\section*{The $k^{-4}$ enhancement of the Rayleigh line in a temperature gradient}

A liquid at rest carries a uniform temperature gradient $\nabla T_0=G\hat{\mathbf z}$. A velocity fluctuation along $z$ moves liquid between warmer and colder layers and leaves a temperature fluctuation behind. The eight problems below calculate what this adds to the scattered light. Each one contains a stop marked \emph{Predict}: write down your answer before you read the solution.

\subsection*{Premises and notation}

\begin{itemize}
\item The temperature is $T_0(z)+\theta(\mathbf r,t)$, the mean velocity is zero, and $w$ is the $z$-component of the velocity fluctuation. Products of fluctuations are dropped.
\item The flow is incompressible, and the temperature fluctuations are those at constant pressure. Gravity is set to zero and walls are left out.
\item The density $\rho$, the specific heat $c_p$ (per mass), the kinematic viscosity $\nu$ and the thermal diffusivity $D_T$ are constants, taken at the mean temperature $T$ of the scattering volume.
\item The random heat flux and the random stress are white in time, independent of each other, and have their equilibrium strengths at the temperature $T$.
\item The wave vector $\mathbf k$ is perpendicular to $\nabla T_0$.
\end{itemize}

Fourier amplitudes in a periodic volume $V$ are $\theta_{\mathbf k}=\int_V\theta\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r$, and likewise for $w$. With stationary averages $\langle\cdots\rangle$, define for $t\ge0$
\begin{equation}
S(t)=\frac{\langle\theta_{\mathbf k}(t)\theta_{\mathbf k}^*(0)\rangle}{V},\qquad
X(t)=\frac{\langle w_{\mathbf k}(t)\theta_{\mathbf k}^*(0)\rangle}{V},\qquad
W=\frac{\langle|w_{\mathbf k}|^2\rangle}{V}.
\end{equation}
The equilibrium value of $S(0)$ is called $S_E$. Two decay rates recur throughout:
\begin{equation}
a=D_Tk^2,\qquad b=\nu k^2 .
\end{equation}
At constant pressure the refractive index fluctuates by $(\partial n/\partial T)_p\,\theta$. With a nonzero coefficient, the Rayleigh line is therefore proportional to the correlation $S(t)$, and the coefficient cancels in the ratio $S/S_E$.

\subsection*{Problem 1: the equilibrium fluctuations}

Find $S_E$ and $W$ for $G=0$, and their ratio.

\textbf{Predict.} The gradient will turn velocity fluctuations into temperature fluctuations. Which combination of $c_p$ and $T$ has the dimension of $\theta^{-2}w^2$?

\textbf{Solution.} In equilibrium a fluctuation has a probability proportional to $\exp(-R/k_BT)$, where $R$ is the minimum work needed to produce it. At constant pressure a temperature change $\theta$ changes the entropy per volume by $\rho c_p\theta/T$, and the work per volume is half the product of the two changes. Adding the kinetic energy of $w$ gives
\begin{equation}
R=\int_V\left(\frac{\rho c_p}{2T}\theta^2+\frac{\rho}{2}w^2\right)d^3r .
\end{equation}
Parseval's theorem gives $\int_V\theta^2d^3r=V^{-1}\sum_{\mathbf k}|\theta_{\mathbf k}|^2$. Since $\theta$ is real, $\mathbf k$ and $-\mathbf k$ contribute equally, and together they add $\rho c_p|\theta_{\mathbf k}|^2/(TV)$ to $R$. The modulus $r=|\theta_{\mathbf k}|$ thus has the weight $r\,e^{-qr^2}$, with $q=\rho c_p/(k_BT^2V)$; the factor $r$ comes from the area element of the complex plane. Then
\begin{equation}
\langle r^2\rangle=\frac{\int_0^\infty r^3e^{-qr^2}dr}{\int_0^\infty r\,e^{-qr^2}dr}=\frac1q .
\end{equation}
The same steps apply to $w$. Incompressibility demands $\mathbf k\cdot\mathbf v_{\mathbf k}=0$, which leaves $w_{\mathbf k}$ free because $\mathbf k\perp\hat{\mathbf z}$. Hence
\begin{equation}
S_E=\frac{k_BT^2}{\rho c_p},\qquad W=\frac{k_BT}{\rho},\qquad \frac{W}{S_E}=\frac{c_p}{T}.
\label{ratio}
\end{equation}
The density and Boltzmann's constant drop out of the ratio, which is the combination you were asked to predict.

\subsection*{Problem 2: the coupled equations}

Derive the linear equations for $\theta_{\mathbf k}$ and $w_{\mathbf k}$.

\textbf{Predict.} Does the temperature act on the velocity, the velocity on the temperature, or each on the other?

\textbf{Solution.} Heat is carried by the flow and spreads by conduction:
\begin{equation}
\partial_t(T_0+\theta)+\mathbf v\cdot\nabla(T_0+\theta)=D_T\nabla^2(T_0+\theta)+\text{noise}.
\end{equation}
The linear profile has $\nabla^2T_0=0$. The term $\mathbf v\cdot\nabla\theta$ is a product of fluctuations and is dropped, whereas $\mathbf v\cdot\nabla T_0=Gw$ is linear and stays.

The $z$-component of the momentum equation contains the pressure force $-ik_zp_{\mathbf k}/\rho$. It vanishes because $k_z=0$. With noise terms $f$ and $g$ the result is
\begin{align}
\dot\theta_{\mathbf k}&=-a\,\theta_{\mathbf k}-G\,w_{\mathbf k}+f,\label{heat}\\
\dot w_{\mathbf k}&=-b\,w_{\mathbf k}+g.\label{flow}
\end{align}
The coupling runs one way: velocity drives temperature. A temperature fluctuation would act back through buoyancy, which the premise of zero gravity removes. Since $G$ is uniform, each wave vector evolves separately.

\subsection*{Problem 3: the strength of the noise}

Write $\langle f(t)f^*(t')\rangle=V N_\theta\,\delta(t-t')$ and $\langle g(t)g^*(t')\rangle=V N_w\,\delta(t-t')$. Find $N_\theta$ and $N_w$.

\textbf{Predict.} Which known quantity must the noise reproduce when $G=0$?

\textbf{Solution.} For $G=0$ the stationary solution of \eqref{heat} is
\begin{equation}
\theta_{\mathbf k}(t)=\int_0^\infty e^{-as}f(t-s)\,ds .
\end{equation}
Its variance per volume is $N_\theta\int_0^\infty e^{-2as}ds=N_\theta/(2a)$, and this must equal $S_E$. The velocity equation gives $N_w/(2b)=W$ in the same way. Therefore
\begin{equation}
N_\theta=2aS_E,\qquad N_w=2bW .
\label{noise}
\end{equation}
By premise these strengths also hold when $G\neq0$. Equation \eqref{flow} does not contain $G$, so $W=k_BT/\rho$ remains true in the gradient. Any change of the scattered light must therefore come from the term $-Gw_{\mathbf k}$ in \eqref{heat}.

\subsection*{Problem 4: the total enhancement}

Find $X(0)$ and $S(0)$ in the stationary state.

\textbf{Predict.} Take $G>0$, so that the liquid is warmer at larger $z$. An upward velocity brings liquid from below. What is the sign of $X(0)$? And how many factors $k^{-2}$ will $S(0)$ collect?

\textbf{Solution.} Differentiate the equal-time average of $w_{\mathbf k}\theta_{\mathbf k}^*$ and insert \eqref{heat} and \eqref{flow}. The noises $f$ and $g$ are independent. Moreover, $g$ reaches $\theta$ through $w$, with a response that starts from zero, so no noise term enters the balance:
\begin{equation}
0=-(a+b)X(0)-GW
\quad\Longrightarrow\quad
X(0)=-\frac{GW}{a+b}.
\label{cross}
\end{equation}
The sign is negative: upward motion goes with colder liquid.

Now use this result in the balance for $|\theta_{\mathbf k}|^2$. The noise $f$ feeds in $N_\theta$, and $X(0)$ is real, so
\begin{equation}
0=-2aS(0)-2GX(0)+2aS_E .
\label{balance}
\end{equation}
Solving for $S(0)$ gives
\begin{equation}
S(0)=S_E+\frac{G^2W}{a(a+b)} .
\end{equation}
Each of the two rates in the denominator supplies a factor $k^2$. With \eqref{ratio},
\begin{equation}
\boxed{\;\frac{S(0)}{S_E}=1+A,\qquad
A=\frac{c_p}{T}\,\frac{G^2}{D_T(\nu+D_T)\,k^4}\;}
\label{total}
\end{equation}
One factor $k^{-2}$ comes from the time $1/(a+b)$ that limits the velocity--temperature correlation. The other comes from the time $1/a$ over which the temperature fluctuation builds up. The enhancement is even in $G$, so reversing the gradient leaves it unchanged.

\subsection*{Problem 5: the time correlation}

Find $S(t)$ for $t\ge0$ and $\nu\neq D_T$.

\textbf{Predict.} There are two decay rates, so expect two exponentials. For $\nu>D_T$, will the viscous one enter with a positive or a negative amplitude?

\textbf{Solution.} Multiply \eqref{heat} and \eqref{flow} at time $t>0$ by $\theta_{\mathbf k}^*(0)$ and average. Later noise is uncorrelated with the earlier temperature, so
\begin{equation}
\dot X=-bX,\qquad \dot S=-aS-GX .
\label{regression}
\end{equation}
The first equation gives $X(t)=X(0)e^{-bt}$. Inserted in the second, it yields
\begin{align}
S(t)&=S(0)e^{-at}-GX(0)\int_0^t e^{-a(t-s)}e^{-bs}\,ds\nonumber\\
&=S(0)e^{-at}+\frac{G^2W}{a+b}\,\frac{e^{-at}-e^{-bt}}{b-a}.
\end{align}
Pause here and collect the coefficient of $e^{-at}$ yourself. Besides $S_E$ it contains
\begin{equation}
G^2W\left[\frac{1}{a(a+b)}+\frac{1}{b^2-a^2}\right]
=G^2W\,\frac{(b-a)+a}{a(b^2-a^2)}
=\frac{b}{a}\,\frac{G^2W}{b^2-a^2}.
\end{equation}
Dividing by $S_E$ and restoring $a$ and $b$ gives the two-exponential form of the Rayleigh correlation:
\begin{equation}
\boxed{\;S(t)=S_E\left[(1+A_T)e^{-D_Tk^2t}-A_\nu e^{-\nu k^2t}\right]\;}
\label{main}
\end{equation}
\begin{equation}
A_\nu=\frac{c_p}{T}\,\frac{G^2}{(\nu^2-D_T^2)k^4},\qquad
A_T=\frac{\nu}{D_T}A_\nu .
\label{amps}
\end{equation}
For $\nu>D_T$ both $A_T$ and $A_\nu$ are positive, so the viscous exponential is subtracted. At $t=0$ the difference is
\begin{equation}
A_T-A_\nu=\frac{\nu-D_T}{D_T}A_\nu=\frac{c_p}{T}\,\frac{G^2}{D_T(\nu+D_T)k^4}=A ,
\end{equation}
in agreement with \eqref{total}.

\subsection*{Problem 6: two checks on the result}

(a) Find the initial slope of the excess $S(t)-S_Ee^{-at}$. (b) Find $S(t)$ in the limit $\nu\to D_T$.

\textbf{Predict.} Both amplitudes in \eqref{amps} diverge as $\nu\to D_T$. Does the correlation diverge as well?

\textbf{Solution.} (a) The excess is $S_E(A_Te^{-at}-A_\nu e^{-bt})$. Its slope at $t=0^+$ is
\begin{equation}
S_E(-aA_T+bA_\nu)=S_EA_\nu k^2\left(-D_T\frac{\nu}{D_T}+\nu\right)=0 .
\end{equation}
The excess starts flat. This is possible because the two exponentials enter the excess with opposite signs; a single decaying exponential has a nonzero slope at the start. The balance \eqref{balance} says the same: it reads $-a[S(0)-S_E]-GX(0)=0$, which is the initial slope of the excess according to \eqref{regression}.

(b) Set $\nu=D_T+\epsilon$ and $\tau=D_Tk^2t$. To first order in $\epsilon$,
\begin{equation}
\frac{\nu}{D_T}e^{-\tau}-e^{-\nu k^2t}=\frac{\epsilon}{D_T}(1+\tau)e^{-\tau},
\qquad \nu^2-D_T^2=2D_T\epsilon .
\end{equation}
The small quantity cancels, and
\begin{equation}
\lim_{\nu\to D_T}S(t)=S_Ee^{-\tau}\left[1+\frac{c_p}{T}\,\frac{G^2(1+\tau)}{2D_T^2k^4}\right].
\end{equation}
The correlation stays finite. At $\tau=0$ this is \eqref{total} with $\nu=D_T$.

\subsection*{Problem 7: the shape of the line}

Find the spectrum $S(\omega)=\int_{-\infty}^{\infty}e^{i\omega t}S(|t|)\,dt$, where $\omega$ is the angular frequency shift of the light.

\textbf{Predict.} For $\nu>D_T$ the viscous exponential contributes a negative Lorentzian. Can the total excess become negative at some frequency?

\textbf{Solution.} The transform of $e^{-a|t|}$ is $2a/(\omega^2+a^2)$. The excess part of \eqref{main}, divided by $S_E$, becomes
\begin{equation}
A_\nu\left[\frac ba\,\frac{2a}{\omega^2+a^2}-\frac{2b}{\omega^2+b^2}\right]
=2bA_\nu\,\frac{b^2-a^2}{(\omega^2+a^2)(\omega^2+b^2)} .
\end{equation}
Since $A_\nu(b^2-a^2)=(c_p/T)G^2$, the full line is
\begin{equation}
\frac{S(\omega)}{S_E}=\frac{2a}{\omega^2+a^2}
+\frac{c_p}{T}\,\frac{2b\,G^2}{(\omega^2+a^2)(\omega^2+b^2)} .
\label{spectrum}
\end{equation}
The excess is positive at every frequency. It is a product of two Lorentzians: the spectrum of the driving velocity times the squared response of the temperature.

At $\omega=0$ the ratio of the excess to the equilibrium line is
\begin{equation}
A_0=\frac{c_p}{T}\,\frac{G^2}{\nu D_Tk^4}=\left(1+\frac{D_T}{\nu}\right)A .
\end{equation}
The peak grows by a larger factor than the area, because the excess falls off as $\omega^{-4}$ and the equilibrium line as $\omega^{-2}$.

\subsection*{Problem 8: water at 320 K in small-angle light scattering}

Water is represented by a model liquid at $T=$ 320 K with assumed parameters: $\nu=$ 0.6 mm$^2$/s, $D_T=$ 0.15 mm$^2$/s, $c_p=$ 4200 J/(kg\,K) and refractive index $n=$ 1.3. The gradient is $G=$ 5 K/mm, and the light has the vacuum wavelength $\lambda=$ 600 nm. The scattering angles $\varphi$, measured inside the liquid, are 0.01, 0.02 and 0.04 rad. Find the enhancement at each angle and the angle at which the integrated line is doubled.

\textbf{Predict.} Doubling a small angle nearly doubles $k$. By what factor does the enhancement change?

\textbf{Solution.} \emph{Geometry.} Let the incident and scattered wave vectors have the same length $2\pi n/\lambda$. Orient the cell so that the gradient bisects the angle between them. Their components along the gradient are then equal, and the difference $\mathbf k$ is perpendicular to it, as required. Its length is
\begin{equation}
k=\frac{4\pi n}{\lambda}\sin\frac{\varphi}{2}.
\label{angle}
\end{equation}

\emph{Amplitudes.} Equations \eqref{amps}, \eqref{total} and \eqref{angle} give the following values for the model liquid.

\begin{center}
\begin{tabular}{cccccc}
$\varphi$ (rad) & $k$ (mm$^{-1}$) & $A_T$ & $A_\nu$ & $A$ & $1/(D_Tk^2)$ (ms)\\ \hline
0.01 & 136 & 11.3 & 2.83 & 8.49 & 0.360\\
0.02 & 272 & 0.708 & 0.177 & 0.531 & 0.0899\\
0.04 & 545 & 0.0442 & 0.0111 & 0.0332 & 0.0225
\end{tabular}
\end{center}

From the first row to the second, $A$ falls by a factor of 16.0. Doubling $k$ itself would give $2^4=16$. At the smallest angle the integrated line is 9.49 times its equilibrium strength, and its peak is 11.6 times the equilibrium peak.

\emph{The doubling angle.} Setting $A=1$ in \eqref{total} gives
\begin{equation}
k_c=\left[\frac{c_p}{T}\,\frac{G^2}{D_T(\nu+D_T)}\right]^{1/4}.
\end{equation}
Here $k_c=$ 232 mm$^{-1}$, and \eqref{angle} turns this into $\varphi_c=$ 0.0171 rad. The angle lies between the first two rows of the table. Below it the gradient contributes more to the integrated line than equilibrium does; above it, less. Since $k_c\propto|G|^{1/2}$, a gradient four times as steep doubles $k_c$.

\emph{The time signal.} One last prediction: at the smallest angle, has the correlation fallen to more or less than $e^{-1}$ of its initial value after the time $1/(D_Tk^2)$? Equation \eqref{main} gives
\begin{equation}
\frac{S(1/D_Tk^2)}{S(0)}=\frac{(1+A_T)e^{-1}-A_\nu e^{-\nu/D_T}}{1+A}.
\end{equation}
The value is 0.472, against $e^{-1}=$ 0.368 in equilibrium. The flat start of the excess, found in Problem 6, delays the decay. In the model liquid the gradient therefore makes the Rayleigh signal at this angle both stronger and slower to decay.

The plot below shows $S(t)/S_E$ on a logarithmic scale against $D_Tk^2t$ for the model liquid at $T=$ 320 K and $G=$ 5 K/mm, at the scattering angles 0.01 and 0.02 rad, together with the equilibrium decay. The curves with the gradient start higher and fall less steeply at first, most clearly at the smaller angle. Once the viscous exponential has died out, they run parallel to the equilibrium line.

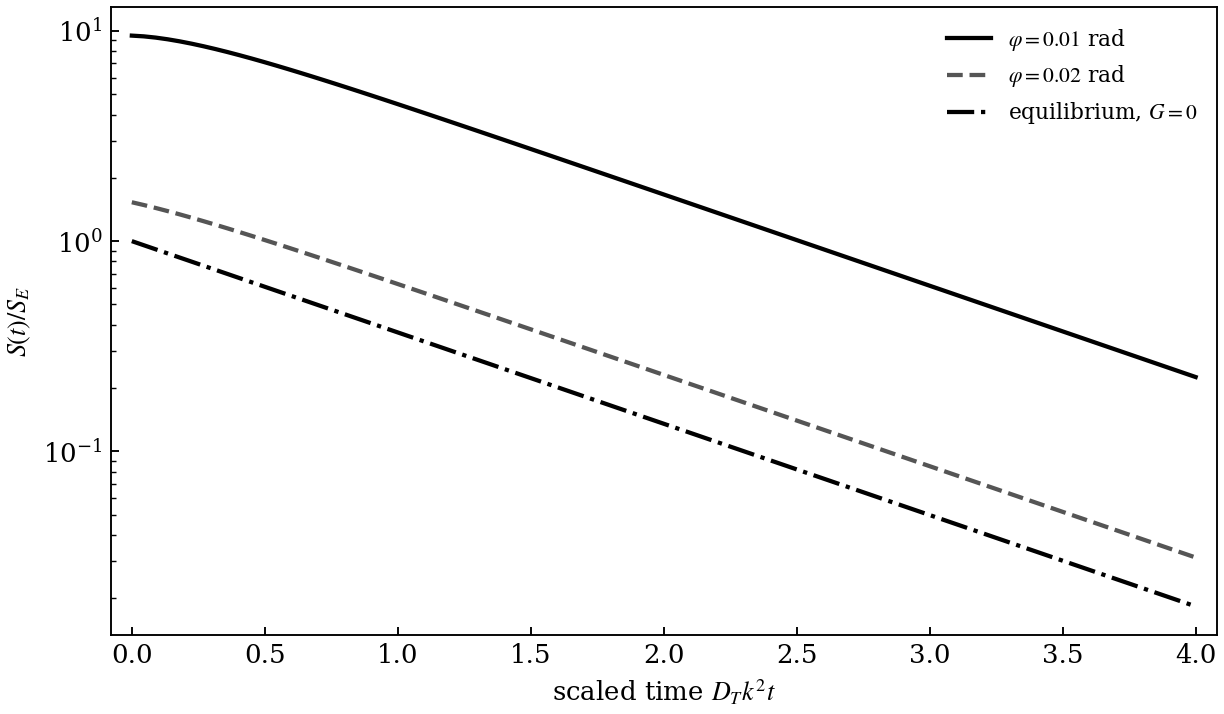

